\paragraph{The statement and its signs.}
A photogate whose electrons overflow when the surface potential falls to $\phi_b$ stores, per area, the charge
\begin{equation}
Q_{\mathrm{FW}}=C_{\mathrm{ox}}(V_g-V_{\mathrm{fb}}-\phi_b)-\sqrt{2\varepsilon qN_a\phi_b},
\label{eq:fw}
\end{equation}
that is, $Q_{\mathrm{FW}}/q$ electrons, with $q>0$ the elementary charge. The stack is one-dimensional: a gate at voltage $V_g$, a charge-free oxide of thickness $d$ without interface traps, and a p-type substrate at $x>0$ with a uniform density $N_a$ of ionised acceptors. The permittivities $\varepsilon_{\mathrm{ox}}$ of the oxide and $\varepsilon$ of the substrate are absolute, and $C_{\mathrm{ox}}=\varepsilon_{\mathrm{ox}}/d$. All charges and capacitances are per area. The potential $\phi$ is zero in the neutral bulk and $\phi_s>0$ at the interface. With the flat-band voltage $V_{\mathrm{fb}}$ and $V=V_g-V_{\mathrm{fb}}$, the oxide carries the voltage $V-\phi_s$.

The stored electrons are taken as a sheet of charge $-Q_n$ at $x=0$. Acceptors that have lost their holes carry the total charge $-Q_d$. The gate charge balances both:
\begin{equation}
Q_n=C_{\mathrm{ox}}(V-\phi_s)-Q_d .
\label{eq:gauss}
\end{equation}

\paragraph{What overflow means.}
An electron has the potential energy $-q\phi$, so a lower $\phi_s$ is a shallower well. By premise, photoelectrons stay in the sheet while $\phi_s>\phi_b$, and each further electron leaves once $\phi_s=\phi_b$. The barrier potential $\phi_b>0$ is held fixed and has the same zero as $\phi_s$. Thus $Q_n$ is set by the exposure, and the remaining task is to find $Q_d$ as a function of $\phi_s$.

\paragraph{Two moments describe the substrate.}
Let $-\rho(x)$ be the charge density at $x>0$, with field and potential vanishing in the depth. Poisson's equation reads $\varepsilon\phi''=\rho$. Multiplying it by $x$ and integrating by parts gives the second of the relations
\begin{equation}
Q_d=\int_0^\infty\rho\,dx,\qquad \phi_s=\frac{1}{\varepsilon}\int_0^\infty x\rho\,dx .
\label{eq:moments}
\end{equation}
Two distributions with the same total charge and first moment therefore give the same $\phi_s$ and, by Eq.~\eqref{eq:gauss}, the same $Q_n$. A single charged plane can match both moments.

\paragraph{One site gives the full well.}
Cut the substrate into slabs of thickness $a$ and collapse the acceptors and holes of each slab onto its midplane. Site $j=1,2,\dots$ lies at $x_j=(j-\tfrac12)a$. Its charge ranges from zero, with all holes present, to $-\sigma$, with all holes gone, where $\sigma=qN_aa$. A site that retains holes is connected to the bulk and sits at $\phi=0$. It screens the sites behind it, so the sites empty in order from the interface.

With site 1 just emptied, Eq.~\eqref{eq:moments} gives $Q_d=\sigma$ and $\phi_s=\sigma a/(2\varepsilon)$. Choose the spacing so that this is the state at overflow:
\begin{equation}
a=\sqrt{\frac{2\varepsilon\phi_b}{qN_a}},\qquad \sigma=\sqrt{2\varepsilon qN_a\phi_b}.
\label{eq:site}
\end{equation}
Inserting $Q_d=\sigma$ and $\phi_s=\phi_b$ into Eq.~\eqref{eq:gauss} yields Eq.~\eqref{eq:fw}. The full well is thus three charged planes: the gate, the electrons and one acceptor site. The factor 2 under the root comes from the position of that site at half the slab depth. The capacity is positive when $V>\phi_b+\sigma/C_{\mathrm{ox}}$, which is assumed from here on.

\paragraph{A second site gives the filling curve.}
With fewer electrons stored, site 2 at $3a/2$ has lost a fraction $f$ of its holes, $0\le f\le1$. Then $Q_d=\sigma(1+f)$ and $\phi_s=\phi_b(1+3f)$. Eliminating $f$ gives a straight line,
\begin{equation}
Q_n=Q_{\mathrm{FW}}-(C_{\mathrm{ox}}+C_2)(\phi_s-\phi_b),\qquad C_2=\frac{\sigma}{3\phi_b}=\frac{\varepsilon}{3a/2}.
\label{eq:line}
\end{equation}
The electron sheet sees two capacitors in parallel, one to the gate and one to site 2. The empty well, $Q_n=0$, has the potential
\begin{equation}
\phi_0^{(2)}=\phi_b+\frac{Q_{\mathrm{FW}}}{C_{\mathrm{ox}}+C_2}.
\label{eq:empty2}
\end{equation}
Two sites cover the whole range from empty to full provided $\phi_0^{(2)}\le4\phi_b$.

\paragraph{Where the sites agree with the continuum.}
The general statement rests on the depletion approximation: $\rho=qN_a$ up to a depth $W$ and zero beyond. Equation~\eqref{eq:moments} gives $Q_d=qN_aW$ and $\phi_s=qN_aW^2/(2\varepsilon)$, so
\begin{equation}
Q_n=C_{\mathrm{ox}}(V-\phi_s)-\sqrt{2\varepsilon qN_a\phi_s}.
\label{eq:cont}
\end{equation}
This decreases with $\phi_s$. Its largest value on $\phi_s\ge\phi_b$ is Eq.~\eqref{eq:fw}, reached at $W=a$.

For the comparison, let $m$ sites be empty and the next one depleted by the fraction $f$. The first $m$ odd numbers sum to $m^2$, hence
\begin{equation}
Q_d=\sigma(m+f),\qquad \phi_s=\frac{\sigma a}{2\varepsilon}\left[m^2+(2m+1)f\right],
\end{equation}
and therefore
\begin{equation}
2\varepsilon qN_a\phi_s-Q_d^2=\sigma^2f(1-f).
\label{eq:gap}
\end{equation}
The continuum makes the left side zero. The site model thus reproduces it exactly whenever a site has just been emptied, and the full well is the case $m=1$, $f=0$. Between these points the model has the smaller $Q_d$ and so the larger $Q_n$ at equal $\phi_s$. On the line~\eqref{eq:line} the excess is $\sigma(\sqrt{1+3f}-1-f)$. Its derivative vanishes at $f=5/12$, where $\phi_s=9\phi_b/4$ and the excess has its maximum $\sigma/12$.

\paragraph{Which capacitance multiplies the swing.}
Setting $Q_n=0$ in Eq.~\eqref{eq:cont} gives a quadratic equation for the empty-well potential of the continuum. The root below $V$ is
\begin{equation}
\phi_0=V+V_a-\sqrt{V_a^2+2VV_a},\qquad V_a=\frac{\varepsilon qN_a}{C_{\mathrm{ox}}^2},
\label{eq:empty}
\end{equation}
with the depletion depth $W_0=a\sqrt{\phi_0/\phi_b}$. Subtract the empty state from the full one and use $\phi_0-\phi_b=qN_a(W_0^2-a^2)/(2\varepsilon)$:
\begin{equation}
Q_{\mathrm{FW}}=\left(C_{\mathrm{ox}}+\frac{2\varepsilon}{W_0+a}\right)(\phi_0-\phi_b).
\label{eq:swing}
\end{equation}
The first term counts the charge added to the gate during filling. The second counts the holes that return to the layer between $a$ and $W_0$, at the mean depth $(W_0+a)/2$. The two-site model places these holes at $3a/2$, so its $C_2$ equals the second capacitance when $W_0=2a$.

\paragraph{Numbers for a thick oxide.}
Take $d=40$~nm and $V_g=8$~V. The assumed parameters of the model are relative permittivities of 4 for the oxide and 12 for the substrate, a doping of 1 × 10¹⁶~cm$^{-3}$, $V_{\mathrm{fb}}=-1$~V and $\phi_b=2$~V. Then $C_{\mathrm{ox}}$ is 88.5~nF/cm$^2$, the spacing $a$ is 515~nm and $C_2$ is 13.8~nF/cm$^2$.

At overflow the gate holds 619.8~nC/cm$^2$, of which site 1 balances 82.5~nC/cm$^2$. The model's capacity is the remainder, 537.3~nC/cm$^2$, or 3.35 × 10⁴ electrons per $\mu$m$^2$.

The empty well lies at 7.25~V in the two-site model, below $4\phi_b$ as required, and at 7.23~V in the continuum, where $W_0$ is 979~nm. The table compares Eqs.~\eqref{eq:line} and \eqref{eq:cont}, with charges in nC/cm$^2$.

\begin{center}
\begin{tabular}{lcccc}
\hline
State & $\phi_s$ (V) & $Q_n$, two sites & $Q_n$, continuum & Excess \\
\hline
$\phi_b$ (full) & 2.00 & 537.3 & 537.3 & 0 \\
$9\phi_b/4$ & 4.50 & 281.5 & 274.7 & 6.9 \\
$3\phi_b$ & 6.00 & 128.1 & 122.7 & 5.4 \\
$\phi_0$ & 7.23 & 2.5 & 0 & 2.5 \\
\hline
\end{tabular}
\end{center}

In Eq.~\eqref{eq:swing} the oxide term supplies 462.9~nC/cm$^2$, and the returning holes supply the remaining 13.8\,\% of the capacity.

The surface potential $\phi_s$ sets the depletion charge $Q_d$, which is plotted for both models at $N_a=1 \times 10^{16}$~cm$^{-3}$ and $a=515$~nm. The two sites replace the square root of the continuum by straight chords that meet it at $\phi_b$ and $4\phi_b$, so both models give the same full well. Between the full and the empty well the gap between the curves is the excess in $Q_n$, at most $\sigma/12=6.9$~nC/cm$^2$.

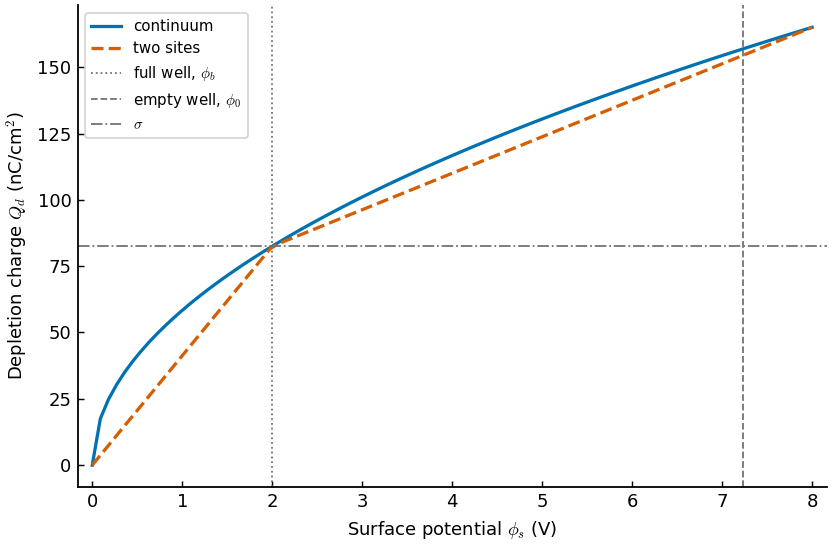

\paragraph{What the drive and the thickness change.}
At fixed $\phi_b$ the charge $\sigma$ depends on neither $V_g$ nor $d$. Equation~\eqref{eq:fw} gives
\begin{equation}
\frac{\partial Q_{\mathrm{FW}}}{\partial V_g}=C_{\mathrm{ox}},\qquad
\frac{\partial Q_{\mathrm{FW}}}{\partial\phi_b}=-\left(C_{\mathrm{ox}}+\frac{\varepsilon}{a}\right).
\end{equation}
In the example these slopes are a gain of 5530 and a loss of 6810 electrons per $\mu$m$^2$ per volt. In terms of the oxide field at full well, $E_{\mathrm{ox}}=(V-\phi_b)/d$, the capacity is $\varepsilon_{\mathrm{ox}}E_{\mathrm{ox}}-\sigma$. Filling raises the field from 0.443~MV/cm at $\phi_0$ to 1.75~MV/cm. An oxide of half the thickness reaches the same final field, and hence the same capacity, at a gate voltage of 4.50~V.

\paragraph{What the sharp depletion edge leaves out.}
Keep the electron sheet, but let the holes follow a Boltzmann distribution, so that $\rho=qN_a(1-e^{-\phi/V_T})$ with $V_T=k_BT/q$. Multiply Poisson's equation by $\phi'$, integrate from the bulk to the surface and use $Q_d=-\varepsilon\phi'(0^+)$:
\begin{equation}
Q_d=\sqrt{2\varepsilon qN_a\left[\phi_s-V_T\left(1-e^{-\phi_s/V_T}\right)\right]}.
\end{equation}
At $\phi_s=\phi_b$ this is smaller than $\sigma$, so by Eq.~\eqref{eq:gauss} the capacity exceeds Eq.~\eqref{eq:fw}. For the model at 300~K the increase is 0.54~nC/cm$^2$, or 0.10\,\% of the one-site result.